\section{Response of the DLTS amplitude to the edge region}

\paragraph{Question.} A model Schottky diode on n-type silicon has $N_d=10^{15}$ cm$^{-3}$ and a midgap electron trap of assumed density $N_t=10^{13}$ cm$^{-3}$. At $300$ K it is pulsed from $-5$ V to $-1$ V. How does the relative capacitance step $S=|\Delta C|/C$ respond if, one at a time,
\begin{itemize}
\item[(a)] the reverse bias becomes $-10$ V;
\item[(b)] the pulse bias becomes $-2$ V;
\item[(c)] the trap level rises by $0.1$ eV;
\item[(d)] $N_d$ becomes $4 \times 10^{15}$ cm$^{-3}$ at fixed $N_t$?
\end{itemize}

\paragraph{Result used.} Donors are fully ionised and the depletion edge is abrupt. The uniform traps are neutral when filled, positive when empty, and exchange electrons with the conduction band alone. In steady state they are filled where they lie below the bulk Fermi level continued into the depletion region, and empty where they lie above it. The pulse is long enough to reach this occupation. At a distance $\lambda$ inside the depletion edge the band bending equals $E_F-E_t$, taken in the neutral bulk:
\begin{equation}
\lambda=\left[\frac{2\varepsilon(E_F-E_t)}{q^2N_d}\right]^{1/2}.
\label{eq:lambda}
\end{equation}
Let $W_R$ and $W_P$ be the depletion widths at reverse and pulse bias, with $W_R>W_P\ge\lambda$. After the pulse, traps between $W_P-\lambda$ and $W_R-\lambda$ emit. The voltage fixes the first moment of the space charge, so the initial width $W_0$ obeys
\begin{equation}
\frac{N_d}{2}\left(W_0^2-W_R^2\right)=N_t\int_{W_P-\lambda}^{W_R-\lambda}x\,dx .
\label{eq:moment}
\end{equation}
With the high-frequency capacitance $C\propto1/W$, first order in $N_t/N_d$ gives
\begin{equation}
S=\frac{N_t}{2N_d}\,\frac{(W_R-\lambda)^2-(W_P-\lambda)^2}{W_R^2}.
\label{eq:S}
\end{equation}
Write $U_R$ and $U_P$ for the total band bending in volts at the two biases, and $U_t=(E_F-E_t)/q$. Since $W_R^2$, $W_P^2$ and $\lambda^2$ are these voltages times $2\varepsilon/(qN_d)$,
\begin{equation}
S=\frac{N_t}{2N_d}\left(1-\frac{U_P}{U_R}\right)F,\qquad
F=1-\frac{2\sqrt{U_t}}{\sqrt{U_R}+\sqrt{U_P}} .
\label{eq:F}
\end{equation}
Omitting $\lambda$ when extracting the concentration returns $FN_t$ instead of $N_t$.

\paragraph{Reasoning.}
(a) A larger $U_R$ raises both factors, so $S$ rises.

(b) A larger $W_P$ removes emitting traps: $\partial S/\partial W_P=-(N_t/N_d)(W_P-\lambda)/W_R^2$. Thus $S$ falls, although $F$ rises.

(c) A smaller $U_t$ raises $F$, and $S$ rises in the same ratio.

(d) The prefactor falls fourfold. With Boltzmann statistics $E_F$ rises by $k_BT\ln4$; at fixed Schottky barrier, $U_R$, $U_P$ and $U_t$ all gain the same voltage. The factor $1-U_P/U_R$ falls because $U_R-U_P$ is fixed. As $U_t<\sqrt{U_RU_P}$, the ratio in $F$ grows and $F$ falls. Hence $S$ drops by more than a factor of four.

\paragraph{Calculation.} The compiled gap is $1.12$ eV (Wing 2021) and the static dielectric constant $11.7$ (Ioffe Institute). Assumed are a barrier of $0.8$ eV and, at the initial doping, $E_c-E_F=0.26$ eV. Then $U_t=0.300$ V, $\lambda=0.623$ $\mu$m, $W_R=2.68$ $\mu$m and $W_P=1.41$ $\mu$m. Equation~(\ref{eq:F}) gives:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $S$ (\%) & $S/S_{\rm initial}$ & $F$\\
\hline
Initial & $0.251$ & 1 & $0.695$\\
(a) & $0.323$ & $1.29$ & $0.756$\\
(b) & $0.196$ & $0.779$ & $0.722$\\
(c) & $0.271$ & $1.08$ & $0.751$\\
(d) & $0.0609$ & $0.243$ & $0.680$\\
\hline
\end{tabular}
\end{center}

The signs agree with the reasoning. In the initial case, omitting $\lambda$ would return $6.95 \times 10^{12}$ cm$^{-3}$. Case (b) weakens the signal but brings this uncorrected concentration closer to $N_t$.

The step $S$ grows as the reverse bias becomes more negative on every curve, and over the whole range the changes in (b) and (d) lower it while that in (c) raises it. The curves show $S$ from equation~(\ref{eq:F}) against reverse bias at $300$ K and $N_t=10^{13}$ cm$^{-3}$, with a pulse bias of $-1$ V except in (b) and $N_d=10^{15}$ cm$^{-3}$ except in (d). Case (a) is the move along the initial curve between the two marked biases.

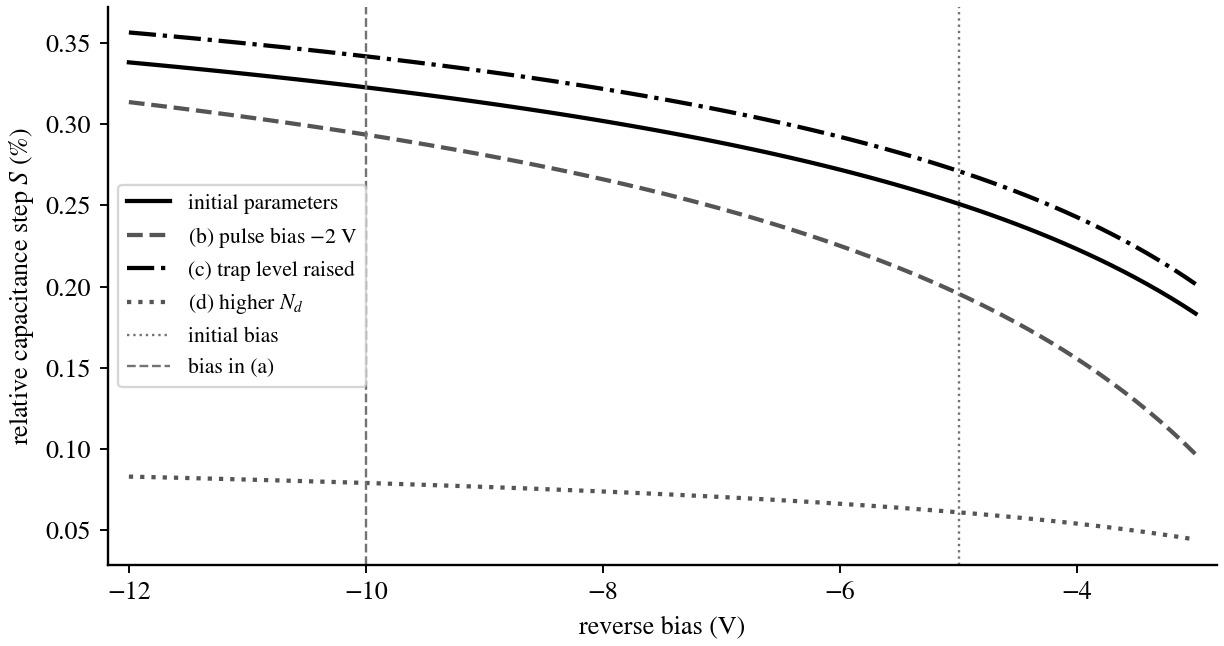

